# Coincidence index of a cubic rotation

## Premises and conventions

I take two identical cubic lattices that share one lattice point, the origin. The second lattice is the first one turned actively, by a right-handed rotation $R$ through an angle $\theta$ with $0\le\theta\le\pi$. Vectors are columns in the cubic axes. The axis is $\mathbf a=(h,k,l)^T$, where $h,k,l$ are integers with greatest common divisor 1, and I write $N=h^2+k^2+l^2$.

For a lattice $L$, the coincidence site lattice (CSL) is $L\cap RL$. I say that $R$ gives a CSL when this intersection contains three linearly independent vectors. The coincidence index is

$$\Sigma=[L:L\cap RL],$$

the number of cosets of $L\cap RL$ in $L$. It equals the volume of a primitive cell of the CSL divided by that of $L$, so one lattice point in $\Sigma$ is a coincidence point. Rescaling $L$ leaves $\Sigma$ unchanged, so I can choose a convenient length unit for each lattice:

- simple cubic: $P=\mathbb Z^3$, unit $a$;
- fcc: $F=\{\mathbf u\in\mathbb Z^3: u_1+u_2+u_3 \text{ even}\}$, unit $a/2$;
- bcc: $B=\mathbb Z^3\cup\left(\mathbb Z^3+(\tfrac12,\tfrac12,\tfrac12)\right)$, unit $a$.

Here $a$ is the edge of the cubic cell.

**Claim.** $R$ gives a CSL exactly when

$$\tan\frac\theta2=\frac yx\sqrt N$$

with coprime non-negative integers $x,y$, where $x=0,\ y=1$ stands for $\theta=\pi$. Then $\Sigma$ is the odd part of $x^2+Ny^2$, that is, this integer divided by 2 until it is odd. The value is the same for $P$, $F$ and $B$.

## Step 1: a CSL means a rational matrix

Suppose $P\cap RP$ contains three independent vectors $\mathbf u_i=R\mathbf w_i$, with $\mathbf u_i,\mathbf w_i\in P$. I collect them as columns of integer matrices $U_0$ and $W_0$. Then $U_0=RW_0$, and $R=U_0W_0^{-1}$ has rational entries.

Conversely, let $R$ be rational and let $m$ be a positive integer for which $mR$ is an integer matrix. Since $R^{-1}=R^T$, the matrix $mR^{-1}$ is also an integer matrix. Every vector of $mP$ is therefore in $RP$ as well as in $P$, and the intersection has rank three.

The same criterion holds for the centred lattices. We have $2P\subset F\subset P$ and $P\subset B\subset\tfrac12P$, so three independent coincidence vectors of one lattice become coincidence vectors of any other after multiplication by a suitable integer.

## Step 2: the condition on the angle

Rodrigues' formula for the unit axis $\mathbf a/\sqrt N$ reads

$$R=\cos\theta\,I+\frac{1-\cos\theta}{N}\,\mathbf a\mathbf a^T+\frac{\sin\theta}{\sqrt N}\,[\mathbf a]_\times ,$$

where $[\mathbf a]_\times\mathbf u=\mathbf a\times\mathbf u$.

Let $R$ be rational. Its trace is $1+2\cos\theta$, so $\cos\theta$ is rational. Its antisymmetric part is $(\sin\theta/\sqrt N)[\mathbf a]_\times$. At least one of $h,k,l$ is a non-zero integer, so $r=\sin\theta/\sqrt N$ is rational too. For $\theta\neq\pi$ this gives

$$\tan\frac\theta2=\frac{\sin\theta}{1+\cos\theta}=\frac{r}{1+\cos\theta}\sqrt N .$$

The factor before $\sqrt N$ is rational and non-negative. In lowest terms it is $y/x$. For $\theta=\pi$ I use the pair $x=0,\ y=1$.

For the converse I set $n=x^2+Ny^2$. The half-angle formulas turn the condition on the tangent into

$$\cos\theta=\frac{x^2-Ny^2}{n},\qquad 1-\cos\theta=\frac{2Ny^2}{n},\qquad \sin\theta=\frac{2xy\sqrt N}{n}.$$

These also hold at $x=0$. Inserting them in Rodrigues' formula, the square roots cancel. With $\mathbf v=y\,\mathbf a$ I get

$$R=\frac Mn,\qquad M=(x^2-\mathbf v\cdot\mathbf v)I+2\mathbf v\mathbf v^T+2x[\mathbf v]_\times .$$

$M$ is an integer matrix, so $R$ is rational and gives a CSL. This proves the angular part of the claim.

## Step 3: the smallest denominator of $R$

Let $d$ be the smallest positive integer for which $dR$ is an integer matrix. I first find $d$, and afterwards show that it is $\Sigma$.

The four integers $x,v_1,v_2,v_3$ have no common factor above 1: the greatest common divisor of $v_1,v_2,v_3$ is $y$, because that of $h,k,l$ is 1, and $x,y$ are coprime. Also $n=x^2+v_1^2+v_2^2+v_3^2$.

Let $g$ be the greatest common divisor of the entries of $M$. Orthogonality of $R$ gives $M^TM=n^2I$. The left side is divisible by $g^2$, so $g^2$ divides $n^2$ and $g$ divides $n$. The matrix $dM/n$ is integer exactly when $n$ divides $dg$, and hence

$$d=\frac ng .$$

To bound $g$, I use the diagonal entries, of which the first is $M_{11}=x^2+v_1^2-v_2^2-v_3^2$. Direct addition gives

$$n+\operatorname{tr}M=4x^2,\qquad n+2M_{ii}-\operatorname{tr}M=4v_i^2 .$$

The left sides are divisible by $g$. So $g$ divides $4x^2,4v_1^2,4v_2^2,4v_3^2$. The four squares have greatest common divisor 1, and therefore $g$ divides 4.

What remains is parity. An odd square leaves remainder 1 on division by 8, and an even square is divisible by 4. The four integers are not all even, which leaves three cases.

1. **One or three of them are odd.** Then $n$ is odd. Since $g$ divides both $n$ and 4, $g=1$ and $d=n$.
2. **Two of them are odd.** Then $n$ leaves remainder 2 on division by 4. Each diagonal entry of $M$ has the same parity as $n$, because changing the sign of a square does not change its parity. Each off-diagonal entry has the form $2(v_iv_j\pm xv_k)$ and is even. So 2 divides $g$, while 4 does not divide $n$. Hence $g=2$, and $d=n/2$ is odd.
3. **All four are odd.** Then $n$ leaves remainder 4 on division by 8. A diagonal entry is a sum of two odd squares minus two odd squares, which is divisible by 8. In an off-diagonal entry the bracket $v_iv_j\pm xv_k$ combines two odd products and is even, so the entry is divisible by 4. Hence $g=4$, and $d=n/4$ is odd.

In every case $d$ is the odd part of $n=x^2+Ny^2$. The division by 2 is needed at most twice.

## Step 4: the denominator is the index for simple cubic

I put $D=dR$, an integer matrix with $\det D=d^3$ and $D^TD=d^2I$.

The entries of $D$ have no common prime factor. If a prime $p$ divided them all, $p^2$ would divide $d^2$, so $p$ would divide $d$. Then $(d/p)R$ would be an integer matrix, against the choice of $d$.

The $2\times2$ minors of $D$ are, up to sign, the entries of its adjugate:

$$\operatorname{adj}D=(\det D)\,D^{-1}=d^3\,\frac{R^T}{d}=d\,D^T .$$

Their greatest common divisor is therefore $d$.

The Smith normal form theorem gives $D=USV$, where $U,V$ are integer matrices with determinant $\pm1$ and $S=\operatorname{diag}(s_1,s_2,s_3)$ has positive integer entries. Here $s_1$ is the greatest common divisor of the entries of $D$, $s_1s_2$ that of the $2\times2$ minors, and $s_1s_2s_3=|\det D|$. So

$$s_1=1,\qquad s_2=d,\qquad s_3=d^2 .$$

Because $VP=P$ and $UP=P$, the two lattices are

$$RP=U\left(\tfrac1d\mathbb Z\times\mathbb Z\times d\,\mathbb Z\right),\qquad P=U(\mathbb Z\times\mathbb Z\times\mathbb Z),$$

and their intersection is

$$P\cap RP=U(\mathbb Z\times\mathbb Z\times d\,\mathbb Z).$$

Its index in $P$ is $d$. Thus $\Sigma_P=d$.

## Step 5: the same index for fcc

An integer and its square have the same parity. So $u_1+u_2+u_3$ and $\mathbf u\cdot\mathbf u$ have the same parity, and $F$ consists of those vectors of $P$ whose squared length is even. A rotation preserves squared length, which is what I need.

Let $C=P\cap RP$ and take $\mathbf u=R\mathbf w$ in $C$, with $\mathbf w\in P$. Then $\mathbf u\cdot\mathbf u=\mathbf w\cdot\mathbf w$. So $\mathbf u\in F$ exactly when $\mathbf w\in F$, that is, when $\mathbf u\in RF$. This means $C\cap F=C\cap RF$, and since $F\cap RF$ lies in $C$,

$$F\cap RF=C\cap F .$$

The index of $F$ in $P$ is 2. If $C$ were contained in $F$, then 2 would divide $[P:C]=d$, but $d$ is odd. So $C$ contains vectors of both parities and $[C:C\cap F]=2$. Multiplying indices along the chain,

$$\Sigma_F=\frac{[P:C]\,[C:C\cap F]}{[P:F]}=\frac{2d}{2}=d .$$

## Step 6: the same index for bcc

The dual $L^*$ of a lattice $L$ is the set of vectors whose scalar product with every vector of $L$ is an integer. For $\mathbf q\in F^*$, the products with $(1,1,0)$ and $(1,-1,0)$ show that $q_1+q_2$ and $q_1-q_2$ are integers. The same holds for the other pairs. So the $q_i$ are all integers or all half-odd integers. Conversely, every such $\mathbf q$ has integer products with the vectors of $F$, since their component sum is even. Hence $F^*=B$.

Duality commutes with rotation, turns an intersection into a sum, and reverses inclusion while keeping the index. Therefore

$$[B+RB:B]=[F:F\cap RF]=d .$$

The second isomorphism theorem gives $[B+RB:B]=[RB:B\cap RB]$. Since $B$ and $RB$ have primitive cells of equal volume, this equals $[B:B\cap RB]$. So $\Sigma_B=d$, and the claim is proved:

$$\boxed{\;\Sigma=\text{odd part of }(x^2+Ny^2),\qquad \tan\frac\theta2=\frac yx\sqrt N\;}$$

The premises used are a common cubic lattice for both grains, a shared lattice point, and coprimality within $(h,k,l)$ and within $(x,y)$.

## Illustration: the Σ5 [001] boundary in copper

Copper is listed as fcc in the compilation by Blaschke, so the lattice is $F$. For the axis [001] I have $N=1$, and I choose $x=3$, $y=1$. The angle is

$\theta=2\arctan(1/3)=$ 36.87°.

The generating function gives $x^2+Ny^2=$ 10.0. Two of the four integers $3,0,0,1$ are odd, so this is case 2, and one halving gives $\Sigma=$ 5.00.

I can check this against the lattice itself. The rotation matrix is

$$R=\frac15\begin{pmatrix}4&-3&0\\3&4&0\\0&0&5\end{pmatrix}.$$

In units of $a/2$, three vectors of $F$ and their originals under $R$ are

| vector $\mathbf t$ | $R^{-1}\mathbf t$ |
|---|---|
| $(3,1,0)$ | $(3,-1,0)$ |
| $(-1,3,0)$ | $(1,3,0)$ |
| $(1,2,1)$ | $(2,1,1)$ |

All six have integer components with an even sum, so the three $\mathbf t$ belong to the CSL. Their determinant is 10, and a primitive cell of $F$ has volume 2 in these units. The ratio is 5, equal to $\Sigma$, so the three vectors span the whole CSL.

For lengths I use a model fcc crystal with an assumed cubic edge $a=$ 0.36 nm. The first two CSL vectors have length $\sqrt{10}\,a/2=$ 0.569 nm. The crystal has $4/a^3=$ 85.7 lattice points per nm³, of which $4/(\Sigma a^3)=$ 17.1 per nm³ are coincidence points.

The complementary description agrees. A quarter turn about [001] maps $F$ onto itself, so the same pair of lattices is related by a rotation through $\pi/2-\theta=$ 53.13° in the opposite sense. Its half-angle tangent is $1/2$, so $x=2$, $y=1$, and $x^2+Ny^2=5$ is already odd. Both descriptions give $\Sigma=5$.

The rotation angle $\theta$ about [001] is varied in the plot, with $N=1$ and $y=1$ held fixed; the markers are the CSL rotations for integer $x$ from 1 to 9, and the curves continue $x^2+1=1/\sin^2(\theta/2)$ and its half between them. Even $x$ puts a marker on the upper curve, and odd $x$ puts it on the lower one, because $x^2+1$ is then halved once. The line $\Sigma=5$ meets a marker on each curve, at 36.87° and 53.13°, the two descriptions found above.

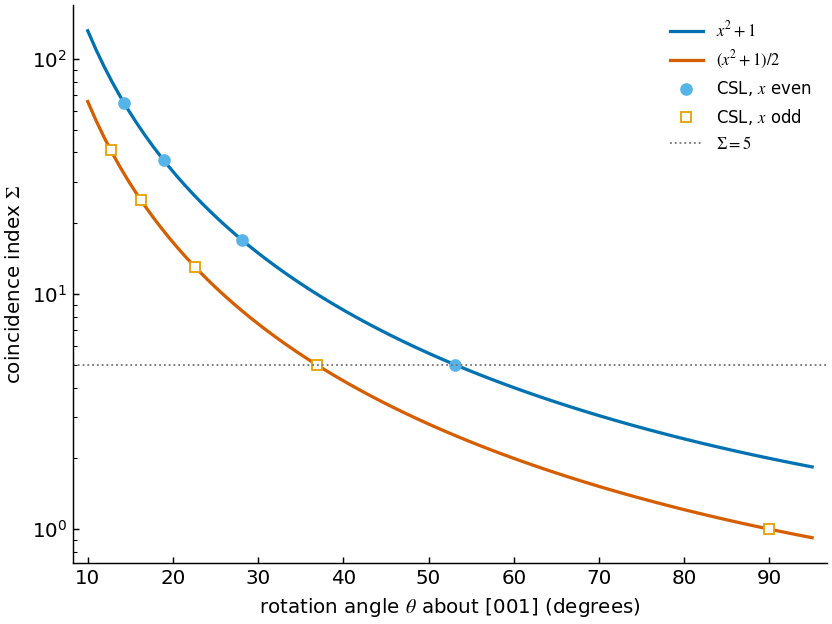

